\textbf{Problem.} Carbon, $^{12}\mathrm{C}$, occupies an arsenic site in GaAs enriched in $^{69}\mathrm{Ga}$. Each of its four gallium neighbours is independently $^{71}\mathrm{Ga}$ with probability $x=0.2$ and $^{69}\mathrm{Ga}$ otherwise. The masses are $m_{\mathrm C}=12$ u, $m_{69}=68.9256$ u and $m_{71}=70.9247$ u.

In the model, the carbon and its four neighbours vibrate, all other atoms are at rest, and force constants do not depend on isotope. With four $^{69}\mathrm{Ga}$ neighbours the threefold local mode has the assumed wavenumber $\tilde\nu_0=580\ \mathrm{cm^{-1}}$. Per unit carbon displacement, a neighbour moves by the assumed amplitudes $a=-0.1$ along its bond and $b=-0.02$ across it. The dipole moment is proportional to the carbon displacement.

Find the line shifts to first order in $\Delta m=m_{71}-m_{69}$ and the relative integrated absorptions to zeroth order.

\textbf{Solution.}

\textbf{1. Mass perturbation.} Let $\mathbf e$ be the carbon displacement, $\mathbf n_j$ the unit bond vectors and $P_j=\mathbf n_j\mathbf n_j^{T}$. The neighbours move by
\begin{equation}
\mathbf u_j=[aP_j+b(1-P_j)]\,\mathbf e .
\end{equation}
Write the five displacements together as $U\mathbf e$. Since $\sum_{j=1}^4P_j=\tfrac43\mathbf 1$, the unperturbed mass matrix $M_0$ gives $U^TM_0U=\mu\mathbf 1$ with
\begin{equation}
\mu=m_{\mathrm C}+\tfrac43m_{69}(a^2+2b^2)=12.99\ \mathrm{u}.
\end{equation}
Project $Kq=\omega^2(M_0+\delta M)q$ onto $U$. Because $KU=\omega_0^2M_0U$, the first-order change of $q$ cancels, leaving
\begin{equation}
\mu\,\delta(\omega^2)\,\mathbf e=-\omega_0^2\,U^T\delta M\,U\,\mathbf e .
\end{equation}
For a set $S$ of $k$ heavy neighbours,
\begin{equation}
U^T\delta M\,U=\Delta m\,[kb^2\mathbf 1+(a^2-b^2)G],\qquad G=\sum_{j\in S}P_j .
\end{equation}
With $\delta(\omega^2)=2\omega_0\,\delta\omega$ and $\lambda$ an eigenvalue of $G$,
\begin{equation}
\delta\tilde\nu=-\frac{\tilde\nu_0\,\Delta m}{2\mu}\,[kb^2+(a^2-b^2)\lambda].
\end{equation}
The prefactor $\tilde\nu_0\Delta m/(2\mu)$ is $44.6\ \mathrm{cm^{-1}}$.

\textbf{2. Eigenvalues.} Use $\mathbf n_i\cdot\mathbf n_j=-\tfrac13$ for $i\ne j$.
\begin{itemize}
\item $k=0$: $\lambda=0,0,0$.
\item $k=1$: $\lambda=1$ along the bond and $0,0$ across it.
\item $k=2$: $\mathbf n_1+\mathbf n_2$ gives $\tfrac23$, $\mathbf n_1-\mathbf n_2$ gives $\tfrac43$, and their normal gives $0$.
\item $k=3$: $G=\tfrac43\mathbf 1-P_4$ gives $\tfrac13,\tfrac43,\tfrac43$.
\item $k=4$: $\lambda=\tfrac43,\tfrac43,\tfrac43$.
\end{itemize}

\textbf{3. Absorptions.} To zeroth order in $\Delta m$, and averaged over the equivalent arrangements of $S$, each mode carries one third of its configuration's absorption. A line of degeneracy $g$ therefore has the share
\begin{equation}
A=\frac g3\binom4k x^k(1-x)^{4-k}.
\end{equation}

\textbf{4. Result.}
\begin{center}
\begin{tabular}{ccccc}
$k$ & $\lambda$ & $g$ & $\delta\tilde\nu$ ($\mathrm{cm^{-1}}$) & $A$ (\%)\\ \hline
0 & 0 & 3 & 0 & $41.0$\\
1 & 0 & 2 & $-0.018$ & $27.3$\\
2 & 0 & 1 & $-0.036$ & $5.12$\\
3 & 1/3 & 1 & $-0.196$ & $0.853$\\
2 & 2/3 & 1 & $-0.321$ & $5.12$\\
1 & 1 & 1 & $-0.446$ & $13.7$\\
2 & 4/3 & 1 & $-0.607$ & $5.12$\\
3 & 4/3 & 2 & $-0.625$ & $1.71$\\
4 & 4/3 & 3 & $-0.643$ & $0.160$
\end{tabular}
\end{center}
The model gives nine distinct lines. For $b=0$ the shift would depend on $\lambda$ alone, and the nine would merge into five positions, at $\lambda=0,\tfrac13,\tfrac23,1,\tfrac43$. The transverse motion of the neighbours thus separates lines that share $\lambda$ but differ in $k$.

The plot below shows the shifts of the six lines with $\lambda=0$ or $\lambda=\tfrac43$ against $b$, with $a=-0.1$ and $\tilde\nu_0=580\ \mathrm{cm^{-1}}$ held fixed. The three lines of each group coincide at $b=0$ and spread apart as $|b|$ grows; the vertical line marks the assumed $b=-0.02$.

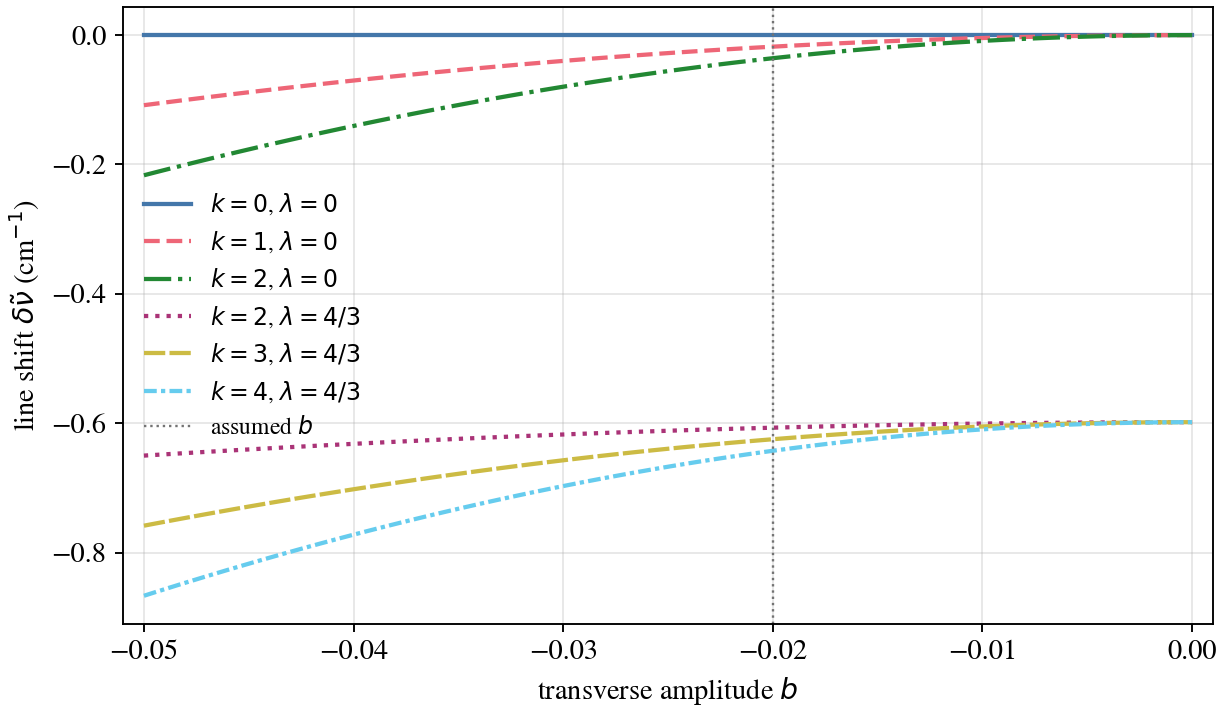

